\section*{Limits and scaling of a mixed-conducting fuel electrode}

\subsection*{Premises and the scaled equation}

I want the resistance of a porous doped-ceria electrode in H$_2$--H$_2$O, the depth that carries its current, and the way both respond when one parameter becomes small or large. The porous solid fills $0<x<L$, with the electrolyte at $x=0$ and the current collector at $x=L$. It has porosity $\varepsilon$, solid-phase tortuosity factor $\tau$ and pore surface $a$ per electrode volume, and I treat it as a homogenised medium.

My premises are a uniform temperature, a uniform gas composition in the pores, a uniform electrochemical potential of electrons, and no resistance at the contact with the electrolyte. The second-last premise is relaxed below. Current is positive when oxide ions enter the electrode from the electrolyte.

The chemical potential of oxygen in the solid is $\mu_{\rm O}=\tilde\mu_{\rm O^{2-}}-2\tilde\mu_{e}$, and equilibrium with the gas requires $\mu_{\rm O}=\mu_{\rm H_2O}-\mu_{\rm H_2}$. I measure the departure from this equilibrium as a voltage,
\begin{equation}
u=\frac{\mu_{\rm O}-(\mu_{\rm H_2O}-\mu_{\rm H_2})}{2F}.
\end{equation}
An overpotential $\eta$ lowers $\tilde\mu_e$ by $F\eta$ relative to the oxide ions of the electrolyte, hence $u(0)=\eta$.

Let $c_{\rm O}$ be the molar oxygen concentration in the solid and $D^*$ the tracer diffusivity, with the correlation factor set to one. The Nernst--Einstein relation then gives the effective ionic conductivity
\begin{equation}
\kappa=\frac{1-\varepsilon}{\tau}\,\frac{4F^2c_{\rm O}D^*}{RT}.
\end{equation}
For the surface I assume one rate-limiting step that transfers one oxygen atom per turnover. At equilibrium its forward and backward rates are both $kc_{\rm O}$ per area, where $k$ is the tracer exchange coefficient. Their ratio away from equilibrium is $\exp(2Fu/RT)$, so the net rate to first order is $kc_{\rm O}\,2Fu/RT$. This gives a surface conductance per electrode volume
\begin{equation}
g=\frac{4F^2ak c_{\rm O}}{RT}.
\end{equation}
With $C_v$ the chemical capacitance per electrode volume, charge conservation reads
\begin{equation}
\kappa\,\frac{\partial^2u}{\partial x^2}=g\,u+C_v\frac{\partial u}{\partial t},\qquad i=-\kappa\,\frac{\partial u}{\partial x}.
\label{eq:line}
\end{equation}

\subsection*{Dimensional analysis}

At steady state the resistance per area $R_L$ can depend on $\kappa$, $g$ and $L$. In the base units siemens and metre these are S\,m$^{-1}$, S\,m$^{-3}$ and m, while $R_L$ has S$^{-1}$\,m$^2$. Four quantities and two independent units leave two groups, so
\begin{equation}
R_L=\frac{1}{\sqrt{\kappa g}}\,\Phi(\lambda),\qquad \lambda=\frac{L}{\delta},\qquad \delta=\sqrt{\frac{\kappa}{g}}.
\end{equation}
Inserting the definitions, I find
\begin{equation}
\delta=\sqrt{\frac{(1-\varepsilon)D^*}{\tau ak}},\qquad
R_{\rm chem}\equiv\frac1{\sqrt{\kappa g}}=\frac{RT}{4F^2}\sqrt{\frac{\tau}{(1-\varepsilon)\,a\,c_{\rm O}^2D^*k}}.
\label{eq:als}
\end{equation}
The oxygen concentration cancels from the length and survives in the resistance. Time adds two variables, $\omega$ and $C_v$, and one unit, the second, hence one group, $\omega C_v/g$.

\subsection*{Thickness}

No ionic current leaves at $x=L$, so $u'(L)=0$ and
\begin{equation}
u=\eta\,\frac{\cosh[(L-x)/\delta]}{\cosh\lambda},\qquad R_L=\frac{\eta}{i(0)}=R_{\rm chem}\coth\lambda .
\label{eq:coth}
\end{equation}
Thus $\Phi=\coth\lambda$. For a thin electrode the expansion of coth gives
\begin{equation}
R_L=\frac1{gL}+\frac{L}{3\kappa}-\dots,\qquad \lambda\ll1,
\label{eq:thin}
\end{equation}
where the first term is the whole pore surface working in parallel and the second is one third of the ionic resistance of the layer. Relative to the first, the second is $\lambda^2/3$. For a thick electrode
\begin{equation}
R_L=R_{\rm chem}\left(1+2e^{-2\lambda}+\dots\right),\qquad \lambda\gg1 .
\end{equation}
The two leading terms meet at $L=\delta$, where $R_L/R_{\rm chem}=\coth1=$ 1.31. The approach to the thin limit is algebraic and the approach to the thick limit is exponential.

The current that has crossed to the gas within depth $d$ is the fraction $1-\sinh(\lambda-d/\delta)/\sinh\lambda$ of the total. For $\lambda\to\infty$ this becomes $1-e^{-d/\delta}$, so the first $\delta$ carries 63.2 per cent. This is the sense in which I call $\delta$ the utilisation length.

\subsection*{Kinetic and geometric parameters at fixed thickness}

I differentiate $\ln R_L$ with the other parameters held fixed:
\begin{equation}
s_k=-\frac{\partial\ln R_L}{\partial\ln k}=\frac12+\frac{\lambda}{\sinh2\lambda},\qquad
s_D=-\frac{\partial\ln R_L}{\partial\ln D^*}=\frac12-\frac{\lambda}{\sinh2\lambda}.
\label{eq:slopes}
\end{equation}
Their sum is one. On the thin side $s_k=1-\lambda^2/3$ and $s_D=\lambda^2/3$ to leading correction; on the thick side $s_k=1/2+2\lambda e^{-2\lambda}$ and $s_D=1/2-2\lambda e^{-2\lambda}$. The exponent $s_k$ is halfway between its limits at $\lambda=$ 1.09, close to the meeting point of the asymptotes.

Since $\lambda^2=\tau akL^2/[(1-\varepsilon)D^*]$, every crossover follows from $\lambda=1$. The exponents of $R_L$ are:

\begin{center}
\begin{tabular}{llll}
parameter & $\lambda\ll1$ & $\lambda\gg1$ & crossover value\\ \hline
$L$ & $-1$ & $0$ & $\delta$\\
$k$ & $-1$ & $-1/2$ & $(1-\varepsilon)D^*/(\tau aL^2)$\\
$a$ & $-1$ & $-1/2$ & $(1-\varepsilon)D^*/(\tau kL^2)$\\
$D^*$ & $0$ & $-1/2$ & $\tau akL^2/(1-\varepsilon)$\\
$\tau$ & $0$ & $1/2$ & $(1-\varepsilon)D^*/(akL^2)$\\
$1-\varepsilon$ & $0$ & $-1/2$ & $\tau akL^2/D^*$\\
$c_{\rm O}$ & $-1$ & $-1$ & none
\end{tabular}
\end{center}

Small $k$, $a$ or $\tau$ and large $D^*$ lead to the thin side. There the relative correction $\lambda^2/3$ is linear in $k$, $a$ and $\tau$ and inverse in $D^*$. In the opposite direction the correction is $2e^{-2\lambda}$ with $\lambda$ growing as the square root of $k$, $a$, $\tau$ or $1/D^*$.

Porosity needs a statement of what is held fixed. At fixed $a$ and $\tau$, $R_{\rm chem}\propto(1-\varepsilon)^{-1/2}$, which is $1+\varepsilon/2$ for small $\varepsilon$ and diverges for $\varepsilon\to1$. If instead the surface per solid volume $s_v$ is fixed, $a=(1-\varepsilon)s_v$, so $\delta=\sqrt{D^*/(\tau s_vk)}$ loses its dependence on $\varepsilon$ and $R_{\rm chem}\propto(1-\varepsilon)^{-1}$.

Temperature enters through $k\propto e^{-E_k/k_{\rm B}T}$ and $D^*\propto e^{-E_D/k_{\rm B}T}$. With $c_{\rm O}$ and the geometry constant, the chain rule gives the local activation energy of $R_L/T$,
\begin{equation}
E=s_kE_k+s_DE_D .
\label{eq:act}
\end{equation}
It runs from $E_k$ for a thin electrode to $(E_k+E_D)/2$ for a thick one.

\subsection*{Fine structure of the solid}

Homogenisation needs $\delta$ to be long compared with the width of the solid ligaments. I take $r=(1-\varepsilon)/a$, the solid volume per pore surface, as that width, and form ${\rm Bi}=kr/D^*$. Equation \eqref{eq:als} then becomes
\begin{equation}
\frac{\delta}{r}=\frac1{\sqrt{\tau\,{\rm Bi}}} .
\label{eq:bi}
\end{equation}
The requirement $\delta\gg r$ is therefore the same as $\tau\,{\rm Bi}\ll1$. The scales meet at $k=D^*/(\tau r)$, and the preceding results are used well below that value.

\subsection*{Finite electronic conductivity}

Now I let the porous solid have a finite effective electronic conductivity $\sigma$. At steady state and small drive the electrode is a linear resistor network. By Thomson's principle its currents minimise the dissipation at fixed total current, so their redistribution does not contribute at first order in $1/\sigma$. The added resistance is the electronic dissipation of the unperturbed currents:
\begin{equation}
\Delta R=\frac1\sigma\int_0^L\left[1-\frac{\sinh(\lambda-x/\delta)}{\sinh\lambda}\right]^2dx=\frac{\delta}{\sigma}B(\lambda),
\end{equation}
\begin{equation}
B=\lambda-2\tanh\frac\lambda2+\frac12\coth\lambda-\frac{\lambda}{2\sinh^2\lambda}.
\label{eq:B}
\end{equation}
For $\lambda\ll1$, $B=\lambda/3$ to leading order, and $\Delta R$ starts as $L/(3\sigma)$. For $\lambda\gg1$, $B=\lambda-3/2+4e^{-\lambda}$, and $\Delta R$ grows as $(L-3\delta/2)/\sigma$.

The sum $R_L+\Delta R$ diverges at small $L$ and grows linearly at large $L$, so it has a minimum. With $\rho=\kappa/\sigma$, the leading terms of the derivative balance when $4e^{-2\lambda}=\rho$, or
\begin{equation}
L_{\rm opt}\simeq\frac\delta2\ln\frac4\rho,\qquad \rho\to0 .
\label{eq:opt}
\end{equation}
The best thickness thus depends logarithmically on the electronic conductivity.

\subsection*{Drive amplitude}

To see where linearity ends I adopt a symmetric rate law, $2kc_{\rm O}\sinh(Fu/RT)$, which has the linear law as its small-$u$ limit. I keep $c_{\rm O}D^*$ constant, return to $\sigma\to\infty$ and take a thick electrode. With $w=2Fu/RT$ the steady equation is $\delta^2w''=2\sinh(w/2)$. Multiplying by $w'$ and integrating from the far end, where $w=w'=0$, gives $\delta^2w'^2/2=8\sinh^2(w/4)$. Hence
\begin{equation}
i=\frac{2RT}{FR_{\rm chem}}\sinh\frac{F\eta}{2RT}.
\label{eq:sinh}
\end{equation}
For small drive,
\begin{equation}
i=\frac{\eta}{R_{\rm chem}}\left[1+\frac16\left(\frac{F\eta}{2RT}\right)^2+\dots\right],
\end{equation}
and for large positive drive $i=(RT/FR_{\rm chem})\,e^{F\eta/2RT}(1-e^{-F\eta/RT})$. The exponent $F\eta/2RT$ is half the $F\eta/RT$ of the local forward rate, because the reaction zone contracts as the drive rises.

The leading linear and exponential laws do not cross. With $y=F\eta/2RT$ their ratio is $e^y/(2y)$, whose minimum is $e/2$ at $y=1$. I therefore place the crossover at $\eta=2RT/F$.

\subsection*{Frequency and chemical capacitance}

For a time factor $e^{+j\omega t}$, \eqref{eq:line} replaces $g$ by $g(1+j\omega t_c)$, with $t_c=C_v/g$, so
\begin{equation}
Z=\frac{R_{\rm chem}}{\sqrt{1+j\omega t_c}}\coth\left(\lambda\sqrt{1+j\omega t_c}\right).
\label{eq:Z}
\end{equation}
At low frequency I write $Z=R_L-j\omega R_L^2C_L$, the expansion of a resistor $R_L$ in parallel with a capacitor $C_L$. Differentiating \eqref{eq:Z} yields
\begin{equation}
C_L=\frac{C_v\delta}{2}\left(\tanh\lambda+\frac{\lambda}{\cosh^2\lambda}\right).
\label{eq:CL}
\end{equation}
The thin limit is $C_vL(1-2\lambda^2/3)$ and the thick limit is $(C_v\delta/2)[1+(4\lambda-2)e^{-2\lambda}]$. The static charge divided by $\eta$ is a different quantity, $C_v\delta\tanh\lambda$. In a thick electrode the impedance thus samples a depth $\delta/2$ and the stored charge a depth $\delta$.

At high frequency, with $\omega t_c\gg1$ and $\lambda\sqrt{\omega t_c}\gg1$,
\begin{equation}
Z=\frac1{\sqrt{j\omega\kappa C_v}}\left(1-\frac1{2j\omega t_c}+\dots\right).
\end{equation}
The leading term has a phase of $-\pi/4$ and does not contain $k$. For a thick electrode $-{\rm Im}\,Z$ peaks at $\omega t_c=\sqrt3$ with height $R_{\rm chem}/(2\sqrt2)$. For a thin one, $Z=1/[gL(1+j\omega t_c)]+L/(3\kappa)$ as long as $\omega\ll\kappa/(C_vL^2)$, so the peak lies at $\omega t_c=1$ and the diffusive regime begins near $\kappa/(C_vL^2)$.

\subsection*{Defect content}

The capacitance follows from $C_v=4F^2(1-\varepsilon)\,\partial c_{\rm O}/\partial\mu_{\rm O}$. I model the ceria as an ideal dilute solution of doubly charged vacancies $c_V$ and electrons $n$ on cerium, with trivalent acceptors $c_{\rm A}$, all as molar concentrations in the solid. Then $2c_V=c_{\rm A}+n$, $dc_{\rm O}=-dn/2$ and $\mu_{\rm O}={\rm const}-RT\ln c_V-2RT\ln n$, which combine to
\begin{equation}
RT\,\frac{\partial c_{\rm O}}{\partial\mu_{\rm O}}=\frac{n(c_{\rm A}+n)}{2(2c_{\rm A}+3n)} .
\label{eq:defect}
\end{equation}
For $n\ll c_{\rm A}$ this is $(n/4)[1-n/(2c_{\rm A})]$, and for $n\gg c_{\rm A}$ the formula tends to $(n/6)[1+c_{\rm A}/(3n)]$. The terms of the denominator are equal at $n/c_{\rm A}=2/3$, where the coefficient of $n$ is midway between its limits $1/4$ and $1/6$.

For ideal gases, equilibrium gives $n\propto(p_{\rm H_2}/p_{\rm H_2O})^{1/2}$ when $n\ll c_{\rm A}$ and the power $1/3$ when $n\gg c_{\rm A}$. $C_v$ follows the same powers. At fixed $k$, $D^*$ and $c_{\rm O}$, the gas ratio then shifts $t_c$ and leaves $R_{\rm chem}$ unchanged.

\subsection*{Numbers for a ceria model}

I set $T$ = 1000 K. All material and structural parameters here are assumed: $D^*$ = 10⁻⁷ cm$^2$\,s$^{-1}$, $k$ = 10⁻⁶ cm\,s$^{-1}$, $a$ = 2 \textmu m$^{-1}$, $\varepsilon$ = 0.4, $\tau$ = 2, and a cation density of 2.5 × 10²² cm$^{-3}$. The assumed acceptor and reduced-cerium fractions of the cations are 0.2 and 0.02. With two oxygen sites per cation, neutrality fixes $c_{\rm O}$ = 0.0785 mol\,cm$^{-3}$.

These give $\kappa$ = 0.0105 S\,cm$^{-1}$, $\delta$ = 12.2 \textmu m and $R_{\rm chem}$ = 0.116 $\Omega$\,cm$^2$. The ligament scale is $r$ = 0.300 \textmu m and $\tau\,{\rm Bi}$ = 6.00 × 10⁻⁴, so the homogenisation condition is met. With $C_v$ = 534 F\,cm$^{-3}$, three thicknesses compare as follows.

\begin{center}
\begin{tabular}{llll}
$L$ (\textmu m) & $\lambda$ & $R_L$ ($\Omega$\,cm$^2$) & $C_L$ (F\,cm$^{-2}$)\\ \hline
5 & 0.408 & 0.300 & 0.240\\
20 & 1.63 & 0.125 & 0.378\\
60 & 4.90 & 0.116 & 0.327
\end{tabular}
\end{center}

The first row lies on the thin side, and the two terms of \eqref{eq:thin} exceed its resistance by 0.058 per cent. The last row is thick: its resistance exceeds $R_{\rm chem}$ by 0.011 per cent.

For the middle thickness the crossovers lie at $k$ = 3.75 × 10⁻⁷ cm\,s$^{-1}$, $D^*$ = 2.67 × 10⁻⁷ cm$^2$\,s$^{-1}$ and $a$ = 0.750 \textmu m$^{-1}$, each with the other parameters unchanged. The formal crossovers in $\tau$ and $1-\varepsilon$ are 0.750 and 1.60. The first is below one and the second above one, outside the ranges $\tau\ge1$ and $1-\varepsilon\le1$, so neither parameter alone can bring this layer to $\lambda=1$.

With assumed activation energies $E_k$ = 1.2 eV and $E_D$ = 0.6 eV, \eqref{eq:act} gives 0.975 eV for the middle thickness.

An assumed electronic conductivity of 0.5 S\,cm$^{-1}$ in the dense solid, reduced by the same factor $(1-\varepsilon)/\tau$, gives $\rho$ = 0.0703. For the middle thickness $\Delta R/R_L$ is 4.50 per cent. Minimising the first-order sum $R_L+\Delta R$ without the asymptotic simplification puts the best thickness at 27.0 \textmu m; the logarithmic estimate \eqref{eq:opt} gives 24.7 \textmu m.

Thickness $L$ is varied in the figure, which shows $R_L$, its two leading limits and the first-order sum $R_L+\Delta R$ at 1000 K, with the dense-solid electronic conductivity fixed at 0.5 S\,cm$^{-1}$ and the other parameters as above. The limits cross at $L=\delta$, and $R_L$ passes from one to the other. The sum leaves $R_L$ as the layer thickens and has a shallow minimum at 27.0 \textmu m.

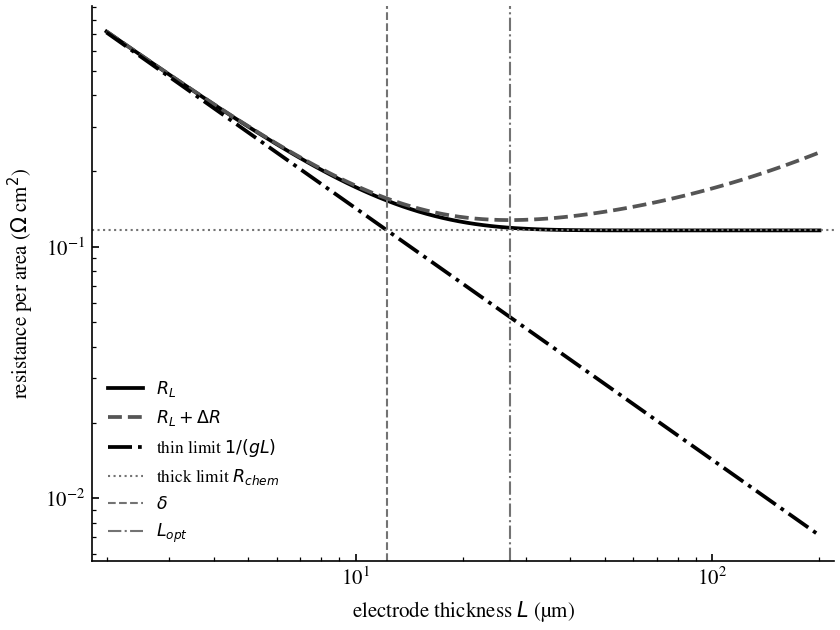

The drive crossover $2RT/F$ is 172 mV. At $\eta$ = 50 mV the leading nonlinear correction to the current of a thick electrode is 1.40 per cent.

Finally, $t_c$ = 0.0759 s, and the thick-electrode peak $\sqrt3/(2\pi t_c)$ falls at 3.63 Hz. Doubling $k$ in the thick limit doubles this frequency, while $R_{\rm chem}$ and $\delta$ both fall by the factor $\sqrt2$.